PHOTON LIMIT OF OVERLAY FROM INTERFERING GRATINGS

STATEMENT

Two stacked gratings of equal pitch P send two coherent beams into each first diffraction order. Let q be the ratio of the weaker to the stronger beam amplitude, 0 < q < 1, and let β be the phase between the beams at zero overlay. With known sensitivity and no background, the shot-noise uncertainty of overlay near zero is least at

cos β = −q,

and its least value is

σ(e) = P / [2π √(8 Nw)].

Here σ(e) is the standard deviation of the overlay estimate. Nw is the mean photon count in one first order when the beam from the weaker grating alone reaches the detector, for the same exposure. It is neither the count of the interfering light in one order nor the sum over both orders.

For a model of a thick 3D NAND stack with P = 1000 nm and Nw = 2000, the limit is σ(e) = 1.26 nm.

CONVENTIONS AND PREMISES

The overlay e is the lateral displacement of one grating relative to the other. Write κ = 2π/P. A displacement e changes the relative phase of the two beams by κe in one first order and by −κe in the other. The order with phase β + κe is labelled +, the other −.

Ns and Nw are the mean counts per order from the stronger and the weaker grating alone. They are the same in both orders, and so is β. Counts are proportional to squared amplitudes, so

q = √(Nw/Ns).

The beams are mutually coherent and have the same polarisation and full spatial overlap. The mean counts are then

N± = Ns + Nw + 2√(Ns Nw) cos(β ± κe).   (1)

The detected counts are independent Poisson variables with these means. The overlay signal is the detected count of order + minus that of order −. Its mean is

D = N+ − N− = −4√(Ns Nw) sin β sin(κe).   (2)

The sensitivity is the slope of D at e = 0:

S = −4κ√(Ns Nw) sin β.   (3)

S is known and differs from zero, and the overlay estimate is the measured difference divided by S. The mean total diffracted signal at e = 0, summed over both orders, is

T = 2[Ns + Nw + 2√(Ns Nw) cos β].   (4)

The variance of a difference of independent Poisson counts is the sum of their means. The standard deviation of the measured difference at e = 0 is therefore √T.

In the 3D NAND model the lower grating supplies the weaker beam, with an assumed amplitude ratio q = 0.2. This gives Ns = Nw/q² = 50000 counts per order. The value of q enters the size of the error below, but not the limit itself.

WRONG ATTEMPT: ITS RESULT IS FALSE

The attempt starts from the stated limit and looks for the count to insert.

W1. At the best phase, cos β = −q. Since q√(Ns Nw) = Nw, each order has the mean count Ns + Nw − 2Nw = Ns − Nw.

W2. Both orders together hold T = 2(Ns − Nw) = 96000 photons.

W3. Shot noise comes from the photons that are detected, so the count in the limit is the total diffracted signal: Nw = T.

W4. Hence σ_wrong = P / [2π √(8T)] = 0.182 nm.

This value is wrong.

THE SYMPTOM

Remove the weaker grating by letting Nw go to zero at fixed Ns. By equation (1), both orders then have the mean count Ns for every e, so the counts carry no information on overlay. The result of W4 nevertheless tends to a finite value:

σ_wrong → P / [2π √(16 Ns)] = P / (8π √Ns).

It promises an overlay reading from a single grating, which has no overlay.

The numbers of the model show the same contradiction. At the best phase sin β = √(1 − q²), and equation (3) becomes

|S| = 4κ√[Nw(Ns − Nw)].   (5)

An overlay equal to σ_wrong shifts the mean difference, to first order in e, by |S| σ_wrong = 44.7 counts. The standard deviation of that difference is √T = 310 counts. If σ_wrong were the standard deviation of the estimate, these two numbers would be equal.

THE FAULTY LINE

The faulty line is W3. Steps W1 and W2 are correct, and T does set the noise of the measured difference. The uncertainty of overlay, however, is that noise divided by the sensitivity, and the sensitivity contains the product Ns Nw. The count Nw in the limit is what remains after this division. It already accounts for every detected photon, so T cannot be put in its place.

MENDED DERIVATION

Step 1: propagate the noise. The variance of the overlay estimate at e = 0 is T/S². With equations (3) and (4),

σ² = [Ns + Nw + 2√(Ns Nw) cos β] / [8κ² Ns Nw sin² β].

Divide numerator and denominator by Ns and use Nw/Ns = q² and √(Nw/Ns) = q:

σ² = [1 + q² + 2q cos β] / [8κ² Nw sin² β].   (6)

Step 2: find the best phase. The numerator can be written as

1 + q² + 2q cos β = sin² β + (q + cos β)²,

because sin² β + cos² β = 1. Equation (6) becomes

σ² = [1 / (8κ² Nw)] × [1 + (q + cos β)² / sin² β].   (7)

The second term in the last bracket is a square divided by a positive number. It is never negative, and it vanishes if and only if cos β = −q. Since 0 < q < 1, this phase exists and has sin β ≠ 0. It is therefore the minimum over all phases with nonzero sensitivity, for fixed Ns and Nw.

Step 3: insert the best phase. The bracket equals 1, and κ = 2π/P gives

σ(e) = 1 / [κ√(8 Nw)] = P / [2π √(8 Nw)].

Step 4: show that no better use of the two counts lowers this value. A Poisson count with mean μ(e) has the Fisher information (dμ/de)²/μ about e, and the information of independent counts adds. At e = 0 both orders have the mean T/2, and their slopes are S/2 and −S/2. The total information is

J = 2 × (S/2)² / (T/2) = S²/T.

The Cramér–Rao inequality says that an estimator whose mean has unit slope in e at e = 0 has a variance of at least 1/J there. The required conditions hold: the means are smooth in e, and they are positive because N± ≥ (√Ns − √Nw)² > 0. The difference estimator has unit slope by the definition of S, and its variance is T/S² = 1/J. It reaches the bound at each phase with S ≠ 0, so the minimum over β is the photon limit under the stated premises.

The cancellation of Ns can be read from equation (5). At the best phase T = 2(Ns − Nw) and S² = 16κ² Nw(Ns − Nw). The factor Ns − Nw drops out of T/S². A stronger companion beam raises the noise variance and the squared sensitivity in the same proportion, provided that β is reset to cos β = −q.

Three assumed amplitude ratios, q = 0.2, 0.5 and 0.9, are compared in the plot of σ from equation (7) against β, with P = 1000 nm and Nw = 2000 held fixed. All three curves fall to the same limit, each at its own best phase, which moves to larger β as q grows.

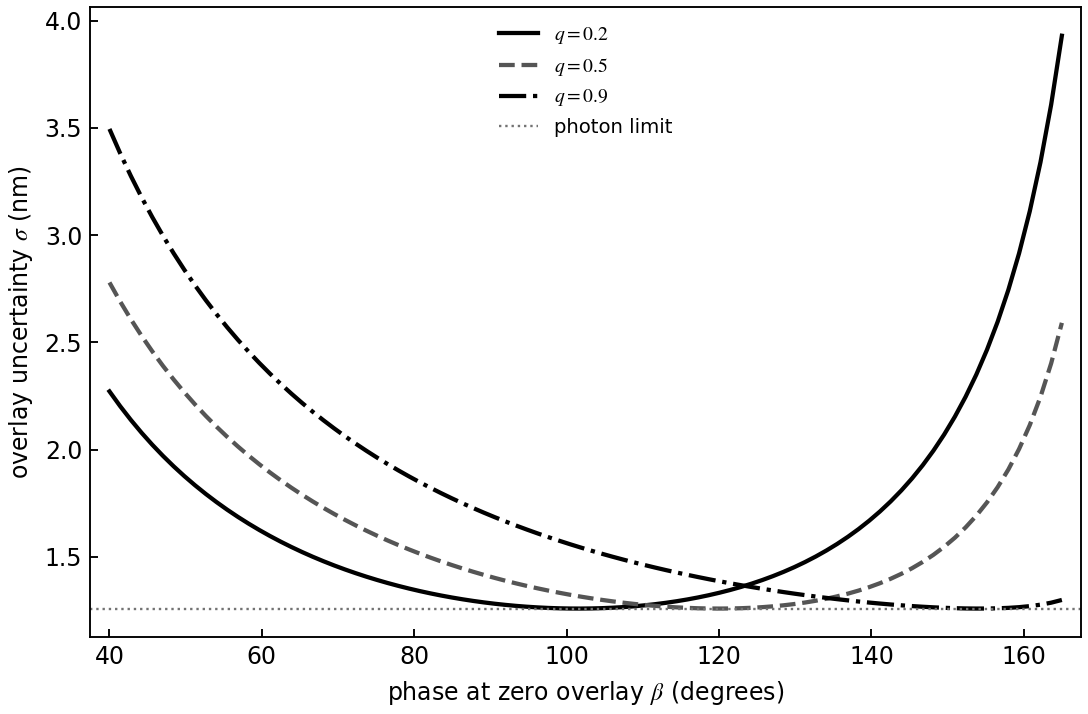

For the model, the best phase is β = 101.5°. At β = π/2, equation (7) gives an uncertainty larger than the limit by the factor √(1 + q²) = 1.020.

SIZE OF THE ERROR

In the 3D NAND model with P = 1000 nm, Nw = 2000 and the assumed q = 0.2:

Correct limit: 1.26 nm
Result of the wrong attempt: 0.182 nm
Correct limit minus wrong result: 1.08 nm
Correct limit divided by wrong result: 6.93

The wrong attempt thus claims too small an uncertainty. At fixed q and β all mean counts grow in proportion to the exposure, and σ falls as the inverse square root of the exposure. To reach the claimed value, the exposure would have to be multiplied by T/Nw = 48.

For general q at the best phase, T/Nw = 2(1 − q²)/q², and therefore

σ_wrong / σ = q / √[2(1 − q²)].   (8)

Further assumed amplitude ratios give:

q = 0.1: T/Nw = 198, σ_wrong/σ = 0.0711
q = 0.5: T/Nw = 6, σ_wrong/σ = 0.408
q = 0.9: T/Nw = 0.469, σ_wrong/σ = 1.46

The ratio in equation (8) equals 1 at q² = 2/3. Below this value the slip makes the uncertainty too small; above it, too large. At q² = 2/3 the two counts coincide and the slip leaves the number unchanged, although the reasoning is still false.

Taking the interfering light of one order instead of both does not repair W3. The inserted count is then Ns − Nw = 48000, and the result is 0.257 nm, again different from the correct limit.

If T is the quantity at hand, equation (4) with Ns = Nw/q² supplies the conversion for any β:

Nw = q² T / [2(1 + q² + 2q cos β)].   (9)

At the best phase this reduces to Nw = q² T / [2(1 − q²)]. With T = 96000 and q = 0.2 it returns Nw = 2000, the count that belongs in the limit.